## Appendix: Field-enhanced emission from a centre of residual charge Zq

**Conventions and premises.** The elementary charge is $q>0$, and the emitted carrier is an electron of charge $-q$. After emission the centre is a point charge $+Zq$ at the origin, with $Z\ge 1$. The host is a homogeneous, isotropic, linear dielectric of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. A uniform electric field of magnitude $F>0$ points along $-x$, so it pushes the electron towards $+x$. Energies are counted from the conduction-band edge at the centre's position with the Coulomb term left out. On this scale the bound level lies at $-E_0$ and is taken to stay there when the field is applied. Emission is thermal, over the top of the barrier; tunnelling is left out of the model.

### Problem 1. The charge left behind

A donor can hold the charges $0$, $+q$ and $+2q$. Find $Z$ for each of its two electron emissions, and the Coulomb energy of the leaving electron at distance $r$.

**Solution.** Charge is conserved. A centre of charge $mq$ that releases a charge $-q$ is left with $(m+1)q$, hence $Z=m+1$. The two steps are

$$D^0\to D^++e^-\quad(Z=1),\qquad D^+\to D^{2+}+e^-\quad(Z=2).$$

The number that enters is the charge after emission, since this is the charge that attracts the electron on its way out. A doubly ionised donor is thus the final state of the step with $Z=2$.

The attractive force at distance $r'$ has magnitude $Zq^2/(4\pi\varepsilon r'^2)$. With the Coulomb energy set to zero at infinity,

$$U_C(r)=-\int_r^\infty\frac{Zq^2}{4\pi\varepsilon r'^2}\,dr'=-\frac{Zq^2}{4\pi\varepsilon r}.$$

### Problem 2. The barrier along the field axis

Add the applied field and find the position and height of the barrier top on the half-axis $x>0$.

**Solution.** The force $+qF$ along $x$ belongs to the potential energy $-qFx$. The total is

$$U(x)=-\frac{Zq^2}{4\pi\varepsilon x}-qFx .$$

Its derivative vanishes where the Coulomb attraction balances the push of the field:

$$\frac{Zq^2}{4\pi\varepsilon x_m^2}=qF\quad\Longrightarrow\quad x_m=\sqrt{\frac{Zq}{4\pi\varepsilon F}} .$$

The second derivative there is $-2qF/x_m<0$, so the point is a maximum. The balance condition also says that the Coulomb term at $x_m$ equals $-qFx_m$. The two terms of $U$ are therefore equal, and

$$U(x_m)=-2qFx_m=-q\sqrt{\frac{ZqF}{\pi\varepsilon}} .$$

At zero field the electron has to reach energy $0$. The barrier is thus lowered by

$$\boxed{\;\Delta E=q\sqrt{\frac{ZqF}{\pi\varepsilon}}\;}$$

Half of $\Delta E$ comes from the Coulomb term at $x_m$ and half from the field term. Since $Z$ and $F$ enter as a product, a centre with $Z=2$ reaches a given lowering at half the field that a centre with $Z=1$ needs.

### Problem 3. Why the axis gives the lowest barrier

The electron moves in three dimensions. Show that no escape path has a lower top than the path along $+x$.

**Solution.** Let $\theta$ be the angle from the $+x$ axis. Then

$$U(r,\theta)=-\frac{Zq^2}{4\pi\varepsilon r}-qFr\cos\theta .$$

Consider the sphere $r=x_m$ around the centre. The Coulomb term on it is $-qFx_m$ by the balance condition, so

$$U(x_m,\theta)=-qFx_m(1+\cos\theta)\ \ge\ -2qFx_m=-\Delta E .$$

An electron that starts inside the sphere and escapes must cross it, and at the crossing its potential energy is at least $-\Delta E$. The path along $+x$ has its maximum exactly at $-\Delta E$. It therefore attains the lowest possible top.

The point is a saddle: the curvature of $U$ across the axis is $+qF/x_m$ in each transverse direction, while along the axis it is $-2qF/x_m$. The one-dimensional model assigns this lowest barrier to all emission events, whatever their direction.

### Problem 4. The emission rate

Let the thermal emission rate be an attempt factor $\nu(T)$, independent of field, times a Boltzmann factor for the barrier. Find how the rate depends on $F$, and the field at which the barrier vanishes.

**Solution.** The barrier runs from the level at $-E_0$ to the top at $-\Delta E$, so its height is $E_0-\Delta E$. Hence

$$e(F)=\nu(T)\exp\!\left(-\frac{E_0-\Delta E}{kT}\right)=e(0)\,\exp\!\left(\frac{\Delta E}{kT}\right).$$

Taking the logarithm and inserting $\Delta E$ gives a straight line in $\sqrt F$:

$$\boxed{\;\ln e(F)=\ln e(0)+s\sqrt F,\qquad s=\frac{q}{kT}\sqrt{\frac{Zq}{\pi\varepsilon}}\;}$$

The logarithm of a rate means the logarithm of its numerical value in a fixed unit. The depth $E_0$ and the attempt factor enter the intercept, while the slope contains $Z$, $\varepsilon$ and $T$.

The barrier exists as long as $\Delta E<E_0$. Setting $\Delta E=E_0$ and solving for the field gives the upper limit

$$F^*=\frac{\pi\varepsilon E_0^2}{Zq^3}.$$

### Problem 5. The same lowering from an Arrhenius plot

Now let $\nu(T)=bT^2$, with $b$, $E_0$ and $\varepsilon$ independent of temperature. At fixed field, find the activation energies given by plots of $\ln(e/T^2)$ and of $\ln e$ against $1/(kT)$.

**Solution.** Write $y=1/(kT)$. Then

$$\ln\frac{e}{T^2}=\ln b-y\,(E_0-\Delta E),$$

and the negative slope is $E_0-\Delta E$. For $\ln e$ the factor $T^2=1/(ky)^2$ adds $-2\ln y$ and a constant, so

$$-\frac{d\ln e}{dy}=E_0-\Delta E+2kT .$$

The term $2kT$ does not depend on field. At a common temperature it cancels when two fields $F_1<F_2$ are compared, and both plots give the same drop in activation energy:

$$E_{\rm act}(F_1)-E_{\rm act}(F_2)=q\sqrt{\frac{Zq}{\pi\varepsilon}}\left(\sqrt{F_2}-\sqrt{F_1}\right)=kT\,s\left(\sqrt{F_2}-\sqrt{F_1}\right).$$

A field series at one temperature and a temperature series at two fields thus measure the same quantity.

### Problem 6. From two rates to the charge

Rates $e_1$ and $e_2$ are measured at one temperature and at fields $F_1<F_2$. Find $Z$ and the zero-field rate. What happens to $Z$ if all fields used in the analysis are too large by a factor $\lambda$?

**Solution.** Subtracting the two line equations removes the intercept:

$$s=\frac{\ln(e_2/e_1)}{\sqrt{F_2}-\sqrt{F_1}} .$$

Squaring the expression for $s$ and solving for $Z$ gives

$$Z=\frac{\pi\varepsilon\,(kT)^2s^2}{q^3}.$$

The intercept follows from $e(0)=e_1\exp(-s\sqrt{F_1})$. For $F_2=4F_1$ one has $s\sqrt{F_1}=\ln(e_2/e_1)$, and the result is simply

$$e(0)=\frac{e_1^2}{e_2}.$$

If each field is overstated by $\lambda$, the difference of the roots grows by $\sqrt\lambda$. The slope falls by $\sqrt\lambda$ and the inferred charge becomes $Z/\lambda$. Fields overstated by a factor of two therefore make a centre with $Z=2$ look like one with $Z=1$.

This ambiguity is removed by comparing both emission steps of one donor at the same temperature and with the same field scale. The permittivity and the scale factor cancel in the ratio of slopes:

$$\frac{s(Z=2)}{s(Z=1)}=\sqrt2 .$$

### Problem 7. A sulfur double donor in silicon

Treat sulfur in silicon as a double donor with the two steps of Problem 1. The temperature is 300 K, and the static dielectric constant is 11.7 (compiled value at 300 K, Ioffe Institute). For the model donor, zero-field depths of 0.3 eV for the first step and 0.6 eV for the second are assumed.

(a) Find the barrier position, lowering, slope and rate enhancement of both steps at 4 × 10⁴ V/cm.

(b) An unidentified step of this donor is posed with the rates 20 s⁻¹ at 10⁴ V/cm and 66 s⁻¹ at 4 × 10⁴ V/cm. Which step is it, and what is its zero-field rate?

(c) By how much does the activation energy of the second step drop between the two fields, with the premises of Problem 5?

**Solution.** (a) Problems 2 and 4 give:

| Quantity | $D^0\to D^+$ | $D^+\to D^{2+}$ |
|---|---|---|
| $Z$ | 1 | 2 |
| $x_m$ (nm) | 5.55 | 7.84 |
| $\Delta E$ (meV) | 44.4 | 62.8 |
| remaining barrier $E_0-\Delta E$ (eV) | 0.256 | 0.537 |
| slope $s$ ((cm/V)$^{1/2}$) | 0.00858 | 0.0121 |
| $e(F)/e(0)$ | 5.57 | 11.3 |

Both lowerings are smaller than the assumed depths, so a barrier remains in each case. The remaining barriers rest on these depths; the other rows do not contain them.

(b) The measured ratio of rates is 3.30. The model predicts 2.36 for $Z=1$ and 3.37 for $Z=2$. The inversion of Problem 6 gives a slope of 0.0119 (cm/V)$^{1/2}$ and

$$Z=\frac{\pi\varepsilon\,(kT)^2s^2}{q^3},\quad\text{with the value}$$

1.94. The nearest integer is 2, so within the model the step is $D^+\to D^{2+}$: the electron leaves a doubly ionised donor behind. The higher field is four times the lower one, and the zero-field rate is $e_1^2/e_2$, which equals 6.06 s⁻¹.

The two posed rates are compared with the model for $Z=1$ and $Z=2$, all divided by the rate $e_1$ at 10⁴ V/cm, where both curves therefore equal 1. The temperature is held at 300 K and the dielectric constant at 11.7. At 4 × 10⁴ V/cm the posed ratio lies just below the curve for $Z=2$ and well above the one for $Z=1$.

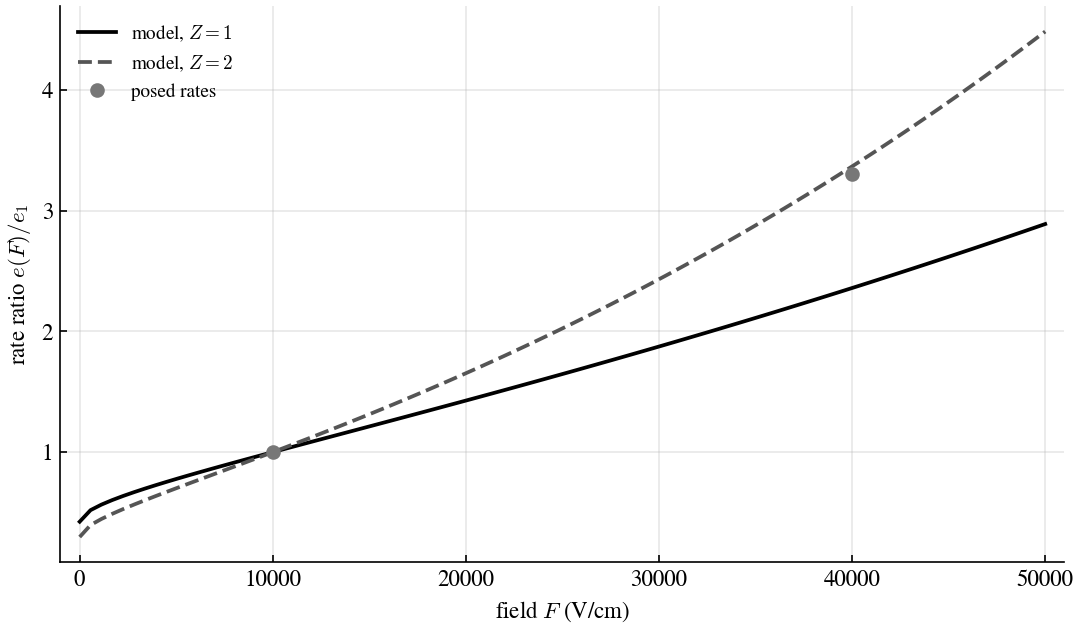

(c) The drop is 31.4 meV. Since $\sqrt{F_2}=2\sqrt{F_1}$, this is half of the lowering listed for $Z=2$ in the table.

For a selenium double donor in the same host, with the same premises, temperature and field, $Z$ and $\varepsilon$ are unchanged. Its lowering and slope in each step equal those of sulfur, and a different depth or attempt factor shifts the intercept. The slope therefore identifies the charge state of the donor, but does not distinguish the two elements.